Why is nitrogen buried with a rate constant G if a monolayer takes a fixed time to grow?

For vapour-phase growth of InP₁₋ₓNₓ I have the following argument. Nitrogen is supplied at a rate J per group-V surface site. An adsorbed N atom either desorbs, with rate constant k, or is buried, at the growth rate G in monolayers per second. The N coverage θ then obeys

dθ/dt = J − kθ − Gθ,

and setting the solid fraction equal to the steady coverage gives

x₀ = J/(G + k).   (1)

At fixed J and k this falls as 1/G for G ≫ k and is independent of G for k ≫ G. What bothers me is the term Gθ. It treats burial as a random event, whereas a regular train of steps covers each site a fixed time 1/G after creating it. Does (1) survive that, and how much does it matter for InPN at a low growth temperature?

Answer

Equation (1) assumes that the chance of a site being buried in the next instant does not depend on how long it has been exposed. Dropping this assumption keeps both limits and changes the crossover between them. For a regular step train the first correction multiplies x₀ by 1 + k/(2G), and the full factor peaks at 1.30.

Follow one site

Keep these premises. Growth is steady, with J and k constant. Each column of the crystal has one exposed group-V site, which starts free of N, stays exposed for a time τ and is then buried with whatever it holds; a site without N ends up holding P. Nitrogen neither hops between sites nor rides up to the next layer, and it does not affect τ. The alloy is dilute, J ≪ G, and the blocking of supply by occupied sites is left out.

Let ⟨…⟩ denote an average over buried sites, each counted once. A column gains G layers per unit time, so ⟨τ⟩ = 1/G. The growth rate fixes this mean and leaves the distribution of τ open.

The probability p that a site of age t holds N obeys dp/dt = J − kp with p(0) = 0, so

p(t) = (J/k)[1 − exp(−kt)].   (2)

The solid records p at the moment of burial:

x = ⟨p(τ)⟩ = (J/k)[1 − ⟨exp(−kτ)⟩].   (3)

Where the assumption enters

The coverage θ is a time average. It equals G times the mean of the integral of p over one exposure. Integrating dp/dt = J − kp from 0 to τ, averaging and multiplying by G gives

J = kθ + Gx.   (4)

This is conservation of nitrogen, and it holds for any distribution of τ. To get (1) from it you need the further statement x = θ: the sites being buried must carry as much N as the surface does on average.

That is true if burial strikes at a constant rate G regardless of age. The exposure times then have the density G exp(−Gτ), so ⟨exp(−kτ)⟩ = G/(G + k), and (3) reduces to (1). Conversely, ⟨exp(−kτ)⟩ is the Laplace transform of the distribution of τ. By the uniqueness of that transform, a distribution that gives (1) for every k is this exponential one.

The first correction

Define u = k/G, and let c be the standard deviation of τ divided by its mean, so that ⟨τ²⟩ = (1 + c²)/G². The exponential distribution has c = 1. If steps all move at one speed v, a terrace of width L gives τ = L/v, so c is the relative spread of the terrace widths, and a regular train has c = 0.

Take the third moment of τ to be finite and expand the exponential in (3) for small u:

x = (J/G)[1 − (1 + c²)u/2 + O(u²)].   (5)

Since x₀ = (J/G)/(1 + u), multiplying the bracket by 1 + u gives

x/x₀ = 1 + (1 − c²)k/(2G) + O(u²).   (6)

This is the first correction. It vanishes for c = 1. Burial that is more regular than random (c < 1) raises the nitrogen content, and a broader spread (c > 1) lowers it.

To see why, put (5) into (4). At leading order θ = (1 + c²)J/(2G) while x = J/G. On a regular train p grows linearly with age at this order, and the sites being buried are the oldest, so they hold twice the mean coverage. Desorption acts on the mean coverage, and the loss is therefore half of what (1) predicts.

The regular train at any u

With τ = 1/G for every site, (3) becomes

x = (J/k)[1 − exp(−u)],   (7)

and its ratio to (1) is

R(u) = (1 + u)[1 − exp(−u)]/u = 1 + u/2 − u²/3 + O(u³).   (8)

Equation (7) tends to J/G for u → 0 and to J/k for u → ∞, the same limits as (1), so R tends to 1 at both ends. Between them,

dR/du = [(1 + u + u²)exp(−u) − 1]/u².

The product (1 + u + u²)exp(−u) has the derivative u(1 − u)exp(−u). It starts at 1, rises until u = 1 and then falls to zero, so it passes through 1 once for u > 0. Hence R has a single maximum, at the positive root of exp(u) = 1 + u + u², which is u* = 1.793. There R = 1.298.

The exponential is convex, so Jensen's inequality gives ⟨exp(−kτ)⟩ ≥ exp(−u). By (3), no distribution of exposure times with the same mean incorporates more N than the regular train. Within the premises, R(u) is thus an upper bound on x/x₀.

To illustrate this bound, the figure shows x/x₀ from (3) against u for the regular train and for two gamma distributions of τ with the same mean 1/G, one narrower than random (c = 1/2) and one broader (c = √2). The regular train lies highest and peaks at 1.30 at u* = 1.79; the narrower distribution stays between it and the random-burial value 1, and the broader one dips below 1. All three curves approach 1 at both ends, so the distribution of τ changes the crossover and leaves the two limits of (1) intact.

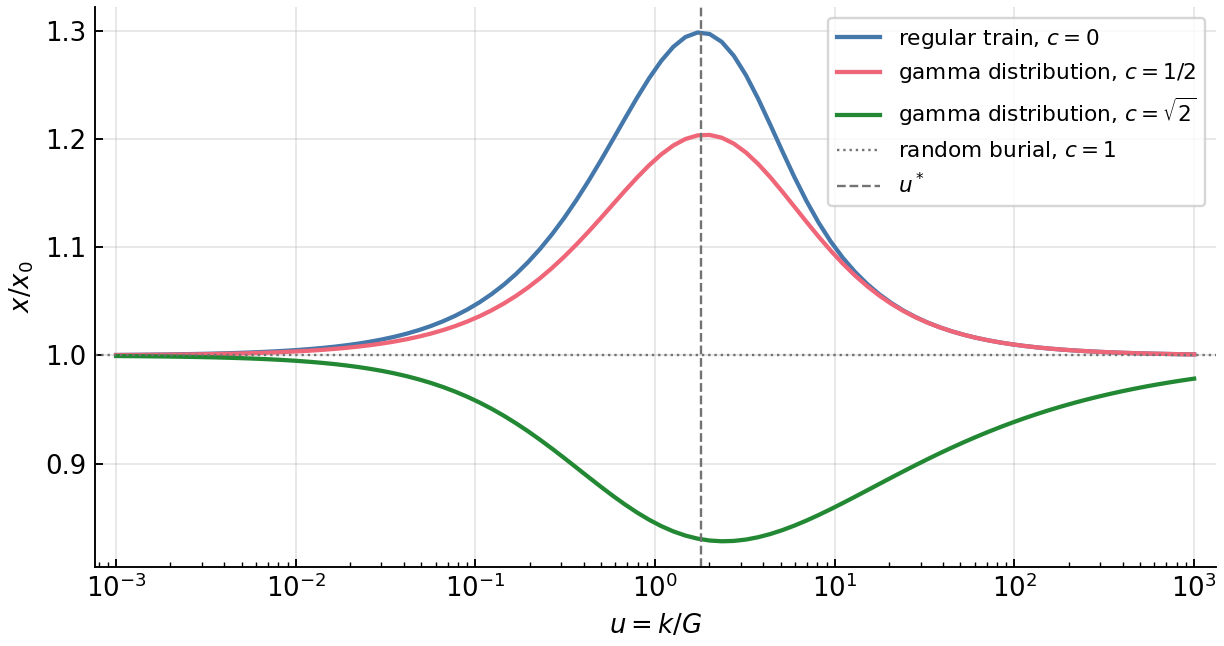

Size for InPN at low temperature

Take a model InPN surface with k = ν exp(−E/(k_B T)), where k_B is Boltzmann's constant and T the growth temperature. The assumed parameters are ν = 10¹³ s⁻¹, E = 2.0 eV, G = 1 monolayer per second and J = 0.005 s⁻¹ per site, all independent of T. The numbers below belong to this model and are not measured properties of InPN. Each line gives x₀ from (1), x from (7), and the relative correction R − 1 beside its first-order value u/2.

At 650 K: u = 0.00311, x₀ = 0.4984%, x = 0.4992%, R − 1 = 0.155%, u/2 = 0.156%.

At 700 K: u = 0.0399, x₀ = 0.4808%, x = 0.4902%, R − 1 = 1.94%, u/2 = 1.99%.

At 750 K: u = 0.364, x₀ = 0.3667%, x = 0.4192%, R − 1 = 14.3%, u/2 = 18.2%.

At the two lower temperatures the first-order term reproduces the correction to within a twentieth of its value. The maximum of R is reached at T = E/[k_B ln(ν/(u*G))] = 791 K, and below that temperature cooling shrinks the correction. Slower growth acts like heating: dividing both G and J by 10 at 700 K raises the correction from 1.94% to 15.4%.

What this does to a value of k

A small correction to x can still be a large correction to the desorption constant deduced from x. At 700 K the fraction of the supplied N that desorbs, 1 − Gx/J, is 3.83% by (1) and 1.97% by (7). Inverting (5) shows the general case:

1/x = [G + (1 + c²)k/2 + O(k²/G)]/J.   (9)

At fixed J, k and c, a plot of 1/x against G in the fast-growth range is therefore a straight line to this order, whatever the value of c. A straight line is then no evidence for random burial. Its slope is 1/J, and its intercept divided by its slope is (1 + c²)k/2. For k ≪ G you can keep the form of (1), provided you read its k as this combination. On a regular step train that is half the true desorption constant.